## Question: why does a stored zero rise only logarithmically when the write bitline stays high?

A bulk-silicon 2T gain cell stores its bit on a node of 1 fF. I write a zero, so the node starts at 0 V. The n-channel write transistor is then switched off, with its gate and its body at fixed voltages, while the write bitline is held at 1 V. At 85 °C the transistor leaks 10 pA into the node at the start.

If that current stayed constant, the node would rise by 10 mV in every microsecond. The claimed law is instead

$$V(t)=v\,\ln\!\left(1+\frac{I_0t}{Cv}\right),\qquad v=\frac{kT}{q}.$$

How does this follow? Why does it contain $kT/q$, and not $n\,kT/q$ with the ideality factor $n$ of the subthreshold slope? I would like two derivations that don't lean on the same transport model.

---

## Answer

The node is the source of the write transistor. As it rises, its electrons face a higher barrier, because gate and body hold the top of the barrier in place. A rise $V$ raises the barrier seen from the node by the full $qV$, which cuts the current by $e^{-V/v}$. The first derivation below gets this factor from drift and diffusion and then solves a differential equation. The second gets it from emission over a barrier and then adds up the waiting times of single electrons.

**Conventions.** The elementary charge is $q>0$. The storage node is the source, at voltage $V$, and the bitline is the drain, at voltage $V_D>V$. Positive $I$ flows from the bitline into the node, so electrons travel from the node to the bitline. The node capacitance $C$ is constant, and the other terminals coupled to the node stay at fixed voltages. The channel current is the only current that reaches the node, so

$$C\,\frac{dV}{dt}=I. \tag{1}$$

The symbol $I_0$ denotes the saturated channel current at $V=0$, and $\tau=Cv/I_0$ is the time scale that will appear in both routes.

## Route 1: drift and diffusion, then a differential equation

### The barrier does not follow the source

Take a long, uniform channel on a uniformly doped p-type body. In weak inversion the mobile charge is dropped from the gate's charge balance, and the depletion approximation gives

$$V_{GB}-V_{FB}=\psi_s+\gamma\sqrt{\psi_s}. \tag{2}$$

Here $V_{GB}$ is the gate-to-body voltage, $V_{FB}$ the flat-band voltage, $\psi_s$ the surface potential relative to the body's interior, and $\gamma$ the body factor. The source voltage is absent from (2). With gate and body fixed, $\psi_s$ is therefore the same at every point of the channel and stays the same while the node rises.

### The current

Let $\varphi(x)$ be the electron quasi-Fermi potential, defined as minus the quasi-Fermi energy divided by $q$. It equals $V$ at the source end, $x=0$, and $V_D$ at the drain end, $x=L$. With Boltzmann statistics the electron density is proportional to $e^{(\psi_s-\varphi)/v}$. Since $\psi_s$ is fixed, the magnitude of the mobile charge per area is

$$Q(x)=Q_0\,e^{-\varphi(x)/v}, \tag{3}$$

where $Q_0$ depends on gate and body voltage but not on $V$.

Drift and diffusion together are driven by the gradient of the quasi-Fermi potential. For mobility $\mu$ and channel width $W$,

$$I=W\mu\,Q\,\frac{d\varphi}{dx}. \tag{4}$$

The sign is positive because $\varphi$ rises towards the drain and $I$ is counted from drain to source. In the quasi-static state, without generation or recombination in the channel, $I$ is the same at every $x$. Integrating (4) over the channel gives

$$IL=W\mu Q_0\int_V^{V_D}e^{-\varphi/v}\,d\varphi
=W\mu Q_0v\left(e^{-V/v}-e^{-V_D/v}\right). \tag{5}$$

The drain is saturated when $V_D-V\gg v$. The second exponential is then dropped, and with $I_0=W\mu Q_0v/L$,

$$I=I_0\,e^{-V/v}. \tag{6}$$

### Where the factor $n$ went

Differentiating (2) with respect to the gate voltage gives

$$\frac{d\psi_s}{dV_{GB}}=\frac1n,\qquad n=1+\frac{\gamma}{2\sqrt{\psi_s}}. \tag{7}$$

A small gate step $\Delta V_G$ moves the barrier by $q\,\Delta V_G/n$, because the gate shares its control with the body. That is the origin of $nv$ in the gate's subthreshold slope. A source step $V$ shifts the electrons' quasi-Fermi energy at the source by $-qV$ and leaves $\psi_s$ alone, so its full value enters the exponent.

The factor $n$ would return if the body were tied to the node. The gate-to-body voltage would then fall by $V$, the surface potential relative to the source would fall by $V/n$ to first order, and the current would scale as $e^{-V/(nv)}$. The fixed body is what puts $v$ into the law.

### The node voltage

Inserting (6) into (1) and separating the variables gives

$$\int_0^V e^{V'/v}\,dV'=\frac{I_0}{C}\int_0^t dt'
\quad\Longrightarrow\quad
v\left(e^{V/v}-1\right)=\frac{I_0t}{C}. \tag{8}$$

Solving for $V$,

$$\boxed{V(t)=v\ln\!\left(1+\frac{I_0t}{Cv}\right)=v\ln\!\left(1+\frac t\tau\right)} \tag{9}$$

Putting (9) back into (6) shows the throttling directly:

$$I(t)=\frac{I_0}{1+t/\tau}. \tag{10}$$

### How long the drain may be ignored

Equation (5) can also be solved with its drain term kept. Write $a=e^{-V_D/v}$, $s=t/\tau$ and $u=e^{V/v}$. Then (1) and (5) become a linear equation,

$$\frac{du}{ds}=1-au,\qquad u(0)=1,$$

with the solution

$$u(s)=\frac{1-(1-a)e^{-as}}{a}
=1+s-a\left(s+\frac{s^2}{2}\right)+O(a^2). \tag{11}$$

For $a\to0$ at fixed $s$ this is $1+s$, which is (9). The first-order correction, divided by $1+s$, is smaller in magnitude than $as$. The logarithm therefore holds for $as\ll1$, that is, for $t\ll\tau e^{V_D/v}$. For $s\to\infty$ the solution tends to $u=1/a$, so the node ends at the bitline voltage.

## Route 2: emission over a barrier, then a sum of waiting times

This route uses neither a mobility nor a differential equation for $V$. It treats the node as an electron reservoir that loses one electron at a time.

### The escape rate

Let electrons cross the channel elastically, with a transmission function $\mathcal T(E)$ summed over the transverse modes. The Landauer formula, with its factor 2 for spin, reads

$$I=\frac{2q}{h}\int\mathcal T(E)\left[f_S(E)-f_D(E)\right]dE, \tag{12}$$

where $f_S$ and $f_D$ are the Fermi functions of node and bitline. The premise is that gate and body fix $\mathcal T(E)$, on an energy scale tied to the body. A node voltage $V$ lowers the node's electrochemical potential from $\mu_0$ to $\mu_0-qV$.

Let $\mathcal T(E)$ vanish except at energies many $kT$ above $\mu_0$. There the Fermi function has its Boltzmann form,

$$f_S(E)=e^{-(E-\mu_0+qV)/kT}=e^{-V/v}\,e^{-(E-\mu_0)/kT}. \tag{13}$$

The factor $e^{-V/v}$ does not depend on energy, so it leaves the integral whatever the shape of $\mathcal T(E)$. The bitline's occupation is smaller than the node's by $e^{-(V_D-V)/v}$ and is dropped for a saturated drain. The rate at which electrons escape from the node is then

$$\Gamma(V)=\frac{I_0}{q}\,e^{-V/v}. \tag{14}$$

### Each electron waits longer than the one before

Every escape raises the node by $q/C$. After $k$ escapes the node is at $V_k=kq/C$. Define the step in units of $v$,

$$\delta=\frac{q}{Cv}. \tag{15}$$

Between escapes the voltage and the rate are constant. Escapes are taken as independent random events, so each waiting time is exponentially distributed. Its mean after $k$ escapes is

$$\frac{1}{\Gamma(V_k)}=\frac{q}{I_0}\,e^{k\delta}. \tag{16}$$

The mean waits form a geometric progression with ratio $e^\delta$. The mean time until $N$ electrons have left is their sum,

$$\langle t_N\rangle=\frac{q}{I_0}\sum_{k=0}^{N-1}e^{k\delta}
=\frac{q}{I_0}\,\frac{e^{N\delta}-1}{e^\delta-1}. \tag{17}$$

Now set $V=Nq/C$, so that $N\delta=V/v$, and use $q/I_0=\tau\delta$:

$$\langle t_N\rangle=\tau\left(e^{V/v}-1\right)\frac{\delta}{e^\delta-1}. \tag{18}$$

The last fraction tends to 1 as $\delta\to0$ with $\tau$ and $V/v$ held fixed. Using the voltage after an escape in its rate, instead of the voltage before it, would multiply every mean wait by $e^\delta$, which also tends to 1.

### The random time becomes sharp

A mean time can be inverted into a voltage curve if the time has no spread in the limit. The variance of an exponential waiting time is the square of its mean, and independent variances add. Hence

$$\frac{\operatorname{var}t_N}{\langle t_N\rangle^2}
=\frac{e^{2N\delta}-1}{e^{2\delta}-1}\left(\frac{e^\delta-1}{e^{N\delta}-1}\right)^2
=\coth\frac{V}{2v}\,\tanh\frac{\delta}{2}. \tag{19}$$

For fixed $V>0$ this vanishes as $\delta\to0$. By Chebyshev's inequality the time to reach $V$ converges in probability to

$$t=\tau\left(e^{V/v}-1\right). \tag{20}$$

The voltage never falls in this model, so having reached $V$ by time $t$ is the same event as $t_N\le t$. Equation (20) can therefore be inverted, and it gives (9) again. The time grows geometrically with the number of lost electrons, so the number of lost electrons grows logarithmically with time.

## Numbers for your cell

At 85 °C the thermal voltage is $v$ = 30.9 mV, and the time scale is $\tau$ = 3.09 µs. Equations (9) and (10) give:

| Time after the write | Node voltage (mV) | Remaining leakage (pA) |
|---:|---:|---:|
| 1 µs | 8.66 | 7.55 |
| 10 µs | 44.6 | 2.36 |
| 100 µs | 108 | 0.299 |
| 1 ms | 179 | 0.0308 |
| 10 ms | 249 | 0.00309 |

For $t\gg\tau$ each further decade of time adds $v\ln10$ = 71.1 mV. In the same limit (10) becomes $I\approx Cv/t$, from which $I_0$ has dropped out. A transistor with ten times the initial leakage then leaves the node higher by the same $v\ln10$.

The passage from (9) to its limit $t\gg\tau$ is plotted as node voltage against time on a logarithmic axis, for initial leakages of 10 pA and 100 pA, with $C$ = 1 fF and a temperature of 85 °C held fixed. Each curve starts out nearly flat, bends upwards around its own $\tau$ and then becomes a straight line. At late times the two lines are parallel, with the larger leakage higher by $v\ln10$.

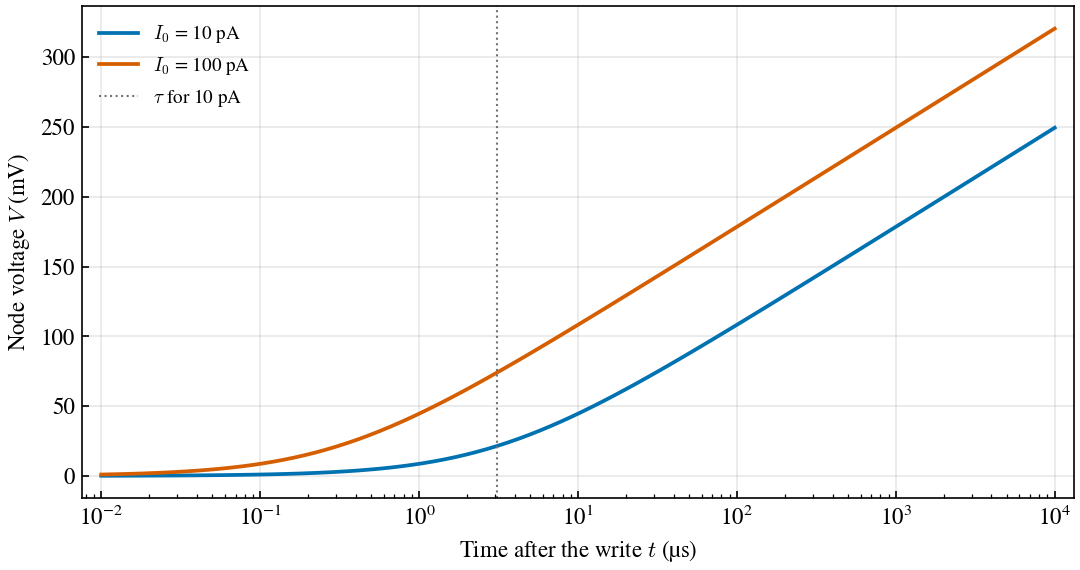

Suppose the read circuit accepts a zero up to 0.2 V. Equation (20) gives 2.01 ms until that limit. A constant 10 pA would reach it in 20 µs, so self-reverse bias lengthens the time by a factor of 100.

The saturation premise can be checked at the last line of the table. There the dropped drain term in (5) is 2.75 × 10⁻¹¹ of the kept source term, and $as$ in (11) is 2.75 × 10⁻¹¹.

The electron count can be checked as well. The step is $\delta$ = 0.00519. After 600 escapes the node is at 96.1 mV. The mean time from (17) is 66.3 µs, and the continuous law (20) gives 66.4 µs. By (19) the standard deviation from one run to the next is 5.33 % of the mean time.

## What each route assumes

**Both routes** assume

- fixed gate, body and bitline voltages, a constant temperature and a constant $C$;
- no current into or out of the node except through the channel;
- a saturated drain, $V_D-V\gg v$;
- Boltzmann statistics for the electrons that cross;
- a barrier top that neither the drain nor the source voltage moves, which includes the absence of drain-induced barrier lowering (DIBL).

**Route 1** also assumes

- a long, uniform channel with constant $\mu$, $W$ and $L$;
- weak inversion and the depletion approximation, which together give (2);
- quasi-static drift and diffusion without generation or recombination in the channel;
- a continuous charge on the node.

In return, it derives the fixed barrier from the gate's charge balance and shows why $n$ is absent.

**Route 2** also assumes

- elastic transmission with a function $\mathcal T(E)$ that does not change as the node rises;
- independent escapes and no electrons returning from the bitline;
- the limit $\delta\to0$, in which the steps and the random spread vanish.

It takes the fixed barrier as a premise. In return, it needs no mobility, no uniform channel and no particular barrier shape, and it supplies the spread (19), which the continuous charge of Route 1 cannot give.

The two routes share the factor $e^{-V/v}$ as a result, but reach it through different transport models. Either way, a node that has risen by $V$ leaks as $I_0e^{-V/v}$, and a current that falls exponentially with the voltage it builds up produces a logarithm in time.